Student: The development law

R = Rmin + A xⁿ/(a + xⁿ)   (1)

contains the power xⁿ, so I would call its contrast n. Why should a small floor Rmin change that?

Lecturer: Fix the terms first. We consider a positive resist in which exposure destroys a dissolution inhibitor. The fraction of inhibitor left is m, and the converted fraction is x = 1 − m, with 0 < x ≤ 1. R is the speed at which the developer moves the surface into the film. The constants Rmin, A, a and n are positive and independent of x. Contrast means the logarithmic slope γ = d ln R/d ln x. Write Rs = Rmin + A for the saturation rate, the limit of (1) when x is extrapolated to infinity, and put r = Rs/Rmin. The claim is that the largest contrast is

γmax = n tanh(¼ ln r),   (2)

reached where R = √(Rmin Rs), provided that x there does not exceed 1.

Student: That formula does not tell me what limits the slope. Can you get it from a mechanism I can solve by hand?

Lecturer: A surface site with one state and a fixed removal rate gives a constant R and zero contrast, so we take two states. Divide a model film into independent columns, each a stack of sites of height d, with the same x throughout. The developer acts on the top site, which is either blocked or open. Three memoryless steps can occur, with these rate constants:

blocked → open: w = κxⁿ
blocked → removed: k₀
open → removed: k₁

Here κ, k₀ and k₁ are positive and independent of x, and k₁ > k₀. Each removal advances the surface by d and uncovers a new site, which starts out blocked.

Student: You have put xⁿ in by hand.

Lecturer: Yes, it is a premise that opening is a reaction of order n in the converted inhibitor. The model then determines how much of that exponent survives in R. Let p be the probability that the top site is open. Removing a blocked site uncovers another blocked site and leaves p unchanged, so

dp/dt = w(1 − p) − k₁p.

The transient decays at the rate w + k₁, and we take the steady state that follows it, p = w/(k₁ + w). The mean speed of the surface is then

R = d[k₀(1 − p) + k₁p] = d k₁(k₀ + w)/(k₁ + w).   (3)

Student: I distrust averaging rates. The sites leave one after another, so their times should add.

Lecturer: Then add the times. A new site stays blocked for a mean time 1/(k₀ + w). It leaves that state by opening with probability

f = w/(k₀ + w),

and in that case it waits a further mean time 1/k₁. The mean time per site is

τ = 1/(k₀ + w) + f/k₁ = (k₁ + w)/[k₁(k₀ + w)],

and d/τ is (3) again. We now have two different fractions: p is the share of time that the surface spends open, and f is the share of material that leaves through the open state.

Student: Which of them sets the contrast?

Lecturer: Their difference does. Take the logarithm of (3) and use d ln w/d ln x = n:

γ = n[w/(k₀ + w) − w/(k₁ + w)] = n(f − p).   (4)

To approach n you need f near 1, so that the material leaves by the route that responds to exposure. You also need p near 0, so that the time is spent waiting for the step that responds to exposure. The first condition asks for w ≫ k₀ and the second for w ≪ k₁.

Student: Then I make w small, and p is as small as I like.

Lecturer: With k₀ = 0 that would work, since f would equal 1 and γ would tend to n as x → 0. With k₀ > 0, lowering w also sends f to zero, and γ vanishes with it. To find the best compromise, put (4) over a common denominator and divide above and below by w:

γ = n(k₁ − k₀)/(k₀ + k₁ + w + k₀k₁/w).

Completing the square in the denominator gives

γ = n(k₁ − k₀)/[(√k₀ + √k₁)² + (√w − √(k₀k₁/w))²].   (5)

All the dependence on w sits in the second square. That square falls as w rises to w* = √(k₀k₁), vanishes there, and grows beyond it. So γ has a single maximum, and because k₁ − k₀ = (√k₁ − √k₀)(√k₁ + √k₀), its height is

γmax = n(√k₁ − √k₀)/(√k₁ + √k₀).   (6)

Putting w* into (3) gives the speed there, R* = d√(k₀k₁).

Student: I see no hyperbolic tangent, and this is still a statement about your columns. My question was about (1).

Lecturer: Rewrite (3) as R = d k₀ + d(k₁ − k₀)w/(k₁ + w) and insert w = κxⁿ. The result is (1), with

Rmin = d k₀,  Rs = d k₁,  A = d(k₁ − k₀),  a = k₁/κ.

The map also runs backwards. For any positive Rmin, A and a, choose a height d and set k₀ = Rmin/d, k₁ = Rs/d and κ = k₁/a. Every law of the form (1) is therefore the speed of some two-state column, and (6) holds for it whatever mechanism produced it. Since k₁/k₀ = r,

γmax = n(√r − 1)/(√r + 1).

The identity tanh y = (exp(2y) − 1)/(exp(2y) + 1), with exp(2y) = √r, turns this into (2). The speed at the maximum becomes R* = √(Rmin Rs), and w* = κx*ⁿ places it at

x* = (a/√r)^(1/n).   (7)

The constant a moves the peak along the x axis and drops out of its height.

Student: Give me numbers. I still expect a floor of relative size 1/r to cost a fraction of about 1/r.

Lecturer: For a model of an i-line novolac resist, take the assumed values d = 1 nm, k₀ = 0.1 s⁻¹, k₁ = 100 s⁻¹, κ = 500 s⁻¹ and n = 5. All the numbers that follow belong to this model. It has Rmin = 0.100 nm/s, Rs = 100 nm/s, r = 1000 and a = 0.200. Equations (3) and (4) give:

x        R (nm/s)    f         p         γ
0.150    0.1379      0.2752    0.0004    1.374
0.250    0.5854      0.8300    0.0049    4.126
0.363    3.162       0.9693    0.0307    4.693
0.500    13.60       0.9936    0.1351    4.293
0.725    50.05       0.9990    0.5000    2.495
1.000    83.35       0.9998    0.8333    0.832

The third row is at x*. The general statement predicts γmax = 4.693 at R = √(Rmin Rs) = 3.162 nm/s, in agreement with that row.

The row also shows where your estimate fails. At w* the two shortfalls in (4) are equal, p = 1 − f = 1/(√r + 1), so the fraction of n that is lost is

1 − γmax/n = 2/(√r + 1).

The range r is shared out as a factor √r between k₀ and w* and another √r between w* and k₁. The loss here is 6.13 percent, against your 0.10 percent. Solving for r, a peak contrast ηn with 0 < η < 1 requires r = [(1 + η)/(1 − η)]². For η = 0.99 that is r = 39601.

Student: But at x* the resist dissolves at just 3.16 percent of Rs. Shouldn't the curve be steepest halfway up?

Lecturer: The slope of R itself against ln x is dR/d ln x = nA p(1 − p), and that does peak at p = 1/2, the fifth row. The contrast is this slope divided by R. Halfway up, R = (Rmin + Rs)/2, so γ = (n/2)(r − 1)/(r + 1), which is less than n/2. On a logarithmic rate axis the midpoint between Rmin and Rs is their geometric mean, and that is where γ peaks.

Student: Nothing in (7) keeps x* below 1, and I cannot convert more inhibitor than the film contains.

Lecturer: That is the reason for the proviso. By (7), x* ≤ 1 is equivalent to a ≤ √r. Since R increases with x, it is also equivalent to R(1) ≥ √(Rmin Rs), where R(1) = Rmin + A/(1 + a) is the speed of the fully exposed film. If a > √r, every accessible w lies below w*. By (5) the contrast then rises all the way to x = 1, where it takes its largest accessible value,

γ(1) = n a(r − 1)/[(a + 1)(a + r)].   (8)

In that case (2) remains an upper bound, but the film does not reach it.

To see this, change the assumed opening constant to κ = 1 s⁻¹ and keep the rest. Now a = 100 exceeds √r = 31.6, and (7) gives x* = 1.26, outside the physical range. The largest accessible contrast is γ(1) = 4.496, below the bound of 4.693.

Student: Then Rs is a speed the film never attains. Why not use the fully exposed speed R(1) in (2) instead?

Lecturer: Because the result would no longer be a bound. The second film has R(1) = 1.09 nm/s, and your substitution gives n tanh(¼ ln[R(1)/Rmin]) = 2.675, whereas the film has the contrast 4.496 at x = 1. The shortfall p in (4) compares w with k₁, and k₁ is fixed by Rs whether or not exposure can drive w that high.

Student: Perhaps the limit comes from having just two states. With intermediate states I might get a steeper curve.

Lecturer: Test that under stated premises. Let n be an integer, and allow states j = 0, 1, …, n with steady occupations pⱼ proportional to cⱼxʲ. The weights cⱼ are non-negative constants. Give each state a fixed speed Rⱼ between Rmin and Rs. Then

R = Σ pⱼRⱼ = (Σ cⱼRⱼxʲ)/(Σ cⱼxʲ).

The share of material leaving through state j is fⱼ = pⱼRⱼ/R, and logarithmic differentiation gives

γ = Σ j(fⱼ − pⱼ).

Collect the states with fⱼ > pⱼ, and call their total shares F and P. Dropping the other terms cannot lower the sum, and neither can replacing each remaining j by n, so γ ≤ n(F − P). The collected states contribute at most RsP to the speed, and the others contribute at least Rmin(1 − P). Hence

F ≤ rP/(rP + 1 − P).

Now define a number w by P = w/(k₁ + w), with k₁/k₀ = r as before. The right-hand side becomes w/(k₀ + w), so n(F − P) is at most the two-state expression (4). Its maximum is (2), and no model of this class exceeds it. The two-state column reaches the bound by putting all the weight on j = 0 and j = n, with the slowest and the fastest speed.

Student: How much would I lose by spreading the change over the intermediate states?

Lecturer: Take the binomial coefficients as the weights cⱼ, and let each step multiply the speed by q = r^(1/n), so that Rⱼ = Rmin qʲ. The binomial theorem gives

R = Rmin[(1 + qx)/(1 + x)]ⁿ.

The bracket has the form (1) with exponent 1, a = 1 and rate ratio q. The peak contrast is therefore n tanh(¼ ln q) = n tanh[(ln r)/(4n)], at x = 1/√q. With our n and r it is 1.661, at x = 0.501, compared with 4.693 for two states with the same slowest and fastest speeds.

The converted fraction x runs along a logarithmic axis in this plot of the contrast of our three models, all with n = 5 and r = 1000. The first film (κ = 500 s⁻¹) reaches the bound γmax = 4.693 at x* = 0.363, while the second (κ = 1 s⁻¹) is still climbing at x = 1 and stops at 4.496. The binomial weights give a broader peak that rises only to 1.661.

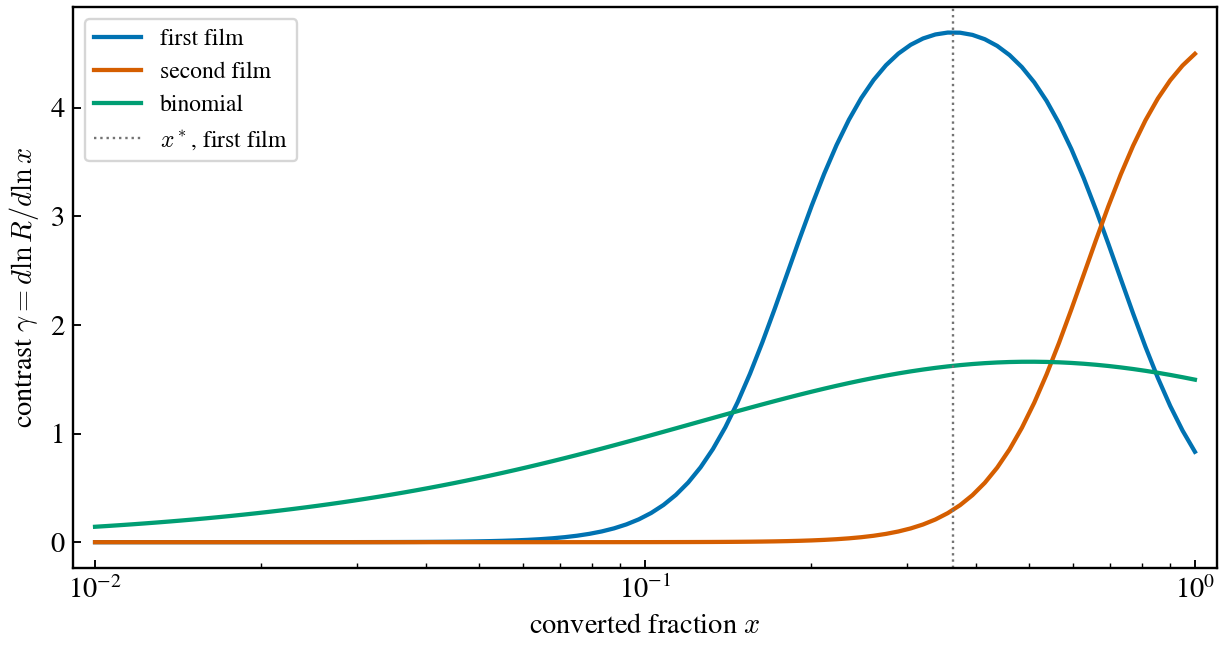

Student: Your slope is taken against x, but what I control is the dose. Could the exposure step restore what the floor takes away?

Lecturer: Assume first-order exposure, m = exp(−z) with z = CE, where E is the local dose and C is a positive constant. Then x = 1 − exp(−z), and the chain rule gives

d ln R/d ln E = γ z/(exp z − 1).

Since exp z > 1 + z for z > 0, the factor multiplying γ is less than 1. In the first film, x* corresponds to z = 0.451, the factor is 0.791, and the slope against dose at that point is 3.71. For the rate law (1) with first-order exposure, d ln R/d ln E thus stays below n tanh(¼ ln(Rs/Rmin)) at every dose.